One pKa per surface: a hidden assumption in initial selectivity

A metal amide M(NR₂)ₙ binds to a hydroxylated oxide by ligand protonolysis: a surface OH gives its proton to an amide ligand, HNR₂ leaves, and the metal stays on the oxygen. If the rate follows a Brønsted relation, the low-dose uptake ratio of two surfaces is

R₀ = (s₁/s₂) · 10^[α(pKa₂ − pKa₁)]

Here s is the hydroxyl density, α is the Brønsted coefficient, and uptake means metal atoms bound per area. We take surface 1 as SiO₂-like and surface 2 as Al₂O₃-like. The formula gives each surface a single pKa. This page lets the pKa vary from site to site.

Conventions and premises

• pKa = −log₁₀ Ka, where Ka is the equilibrium constant for proton transfer from the OH to one common reference base at the process temperature. Another base shifts every pKa equally, so differences are unaffected.
• Each reaction is irreversible, uses one OH and binds one metal atom. Sites react independently and exchange no protons.
• Both surfaces receive the same exposure Φ (precursor pressure integrated over time) at the same temperature.
• A site with pKa = p has the rate constant k(p) = k₀ · 10^(−αp), with the same k₀ and α for all sites on both surfaces.

Where the assumption enters

A site is still unreacted after exposure Φ with probability exp(−kΦ). The uptake of surface i is therefore

Nᵢ = sᵢ ⟨1 − exp(−kΦ)⟩ᵢ

where ⟨ ⟩ᵢ averages over the sites of that surface. As Φ → 0, this becomes Nᵢ = sᵢΦ⟨k⟩ᵢ, provided ⟨k²⟩ᵢ is finite. The low-dose ratio is

R = (s₁/s₂) · ⟨10^(−αp)⟩₁ / ⟨10^(−αp)⟩₂

Giving every site on a surface the same p removes the averages and returns R₀. Putting the mean pKa into R₀ is a different step: it replaces the average of an exponential by the exponential of an average.

The first correction

Let surface i have mean pKa mᵢ, standard deviation σᵢ and third central moment μ₃ᵢ. Expanding the logarithm of the average in powers of α gives

log₁₀⟨10^(−αp)⟩ᵢ = −αmᵢ + (ln 10 / 2) α²σᵢ² − ((ln 10)² / 6) α³μ₃ᵢ + …

The first term gives R₀ with mean pKa values. The second gives the first correction:

log₁₀(R/R₀) = (ln 10 / 2) α² (σ₁² − σ₂²)

For Gaussian distributions all higher terms vanish, so this line is then the full correction. Each surface acts as if it had one effective pKa:

pKa,eff = mᵢ − (ln 10 / 2) ασᵢ²

A spread makes a surface look more acidic than its mean, because the acidic sites gain more rate than the basic sites lose. What changes the selectivity is the difference between the two variances. Equal variances cancel, and a broader surface 2 lowers R.

How large it is in a model example

The model uses Gaussian distributions and these assumed parameters, with α = 0.5:

Surface | s (nm⁻²) | mean pKa | σ | pKa,eff
SiO₂-like | 5 | 7 | 1.0 | 6.42
Al₂O₃-like | 8 | 9 | 0.5 | 8.86

With the mean pKa values alone, R₀ = 6.25. The spread multiplies this by 1.64, so R = 10.3. If the two widths were exchanged, the factor would be 0.608 instead. These numbers belong to the model; they are not measured selectivities of SiO₂ and Al₂O₃.

The sites that react first show where the factor comes from. Weighting a Gaussian by 10^(−αp) moves its centre down by ασ² ln 10, twice the shift in pKa,eff. On the SiO₂-like surface the first sites to react have a mean pKa of 5.85, against 7 for all sites.

The spread also tightens the meaning of "low dose"

For x ≥ 0, 1 − e^(−x) lies between x − x²/2 and x. Setting x = kΦ and averaging over a Gaussian surface shows that the uptake falls below the linear law by a relative amount of at most

(u/2) · exp[(ασ ln 10)²], with u = Φ⟨k⟩

Here u is the fraction of sites that the linear law predicts to have reacted. Take an exposure that gives u = 0.01 on the SiO₂-like surface. The bound is 1.88 %, against 0.500 % for a surface with one pKa. Averaging the full exponential gives a shortfall of 1.80 %, and the uptake ratio at this exposure is 10.1.

At the other end, Φ → ∞, every site has reacted whatever its pKa. The uptake ratio becomes s₁/s₂ = 0.625, and both the acidity factor and its correction are gone. The spread of pKa therefore changes the initial selectivity but leaves the saturated ratio untouched.

Gaussian spreads with σ₁ = 1.0 and σ₂ = 0.5 are compared with one pKa per surface, set to the mean, in a plot of the uptake ratio against exposure. The exposure is scaled by k(m₁), the rate constant at the mean pKa of the SiO₂-like surface, and both curves use α = 0.5 and the densities and mean pKa values of the table. The spread raises the ratio at low exposure, but its curve starts to fall earlier and crosses below the other before both approach s₁/s₂.

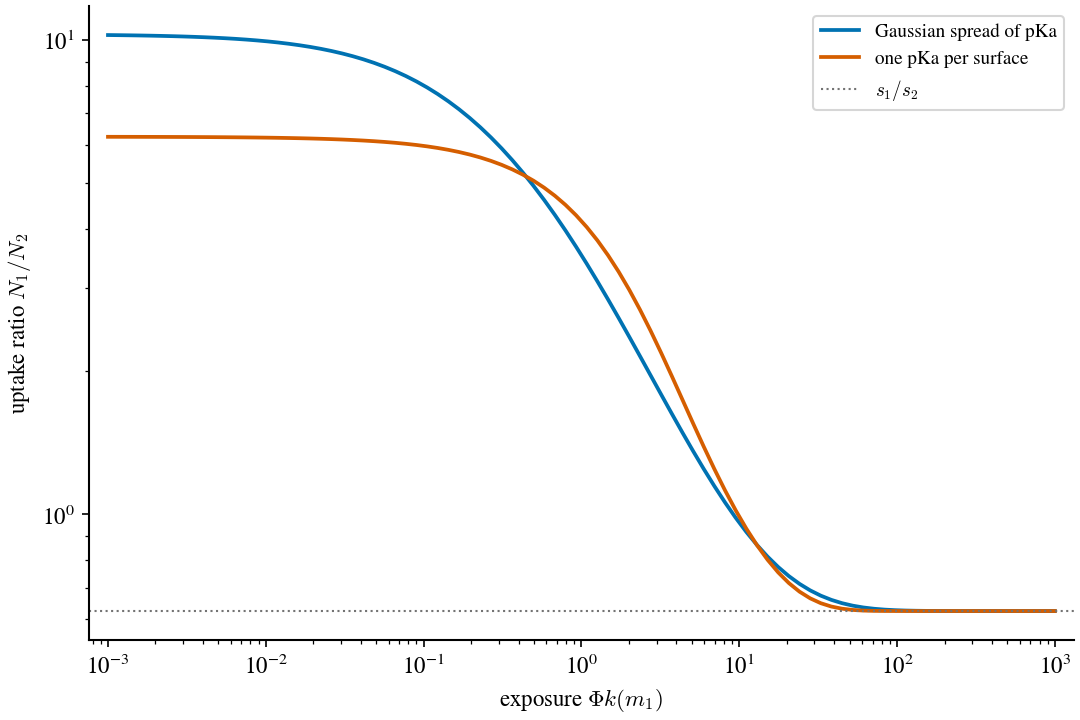

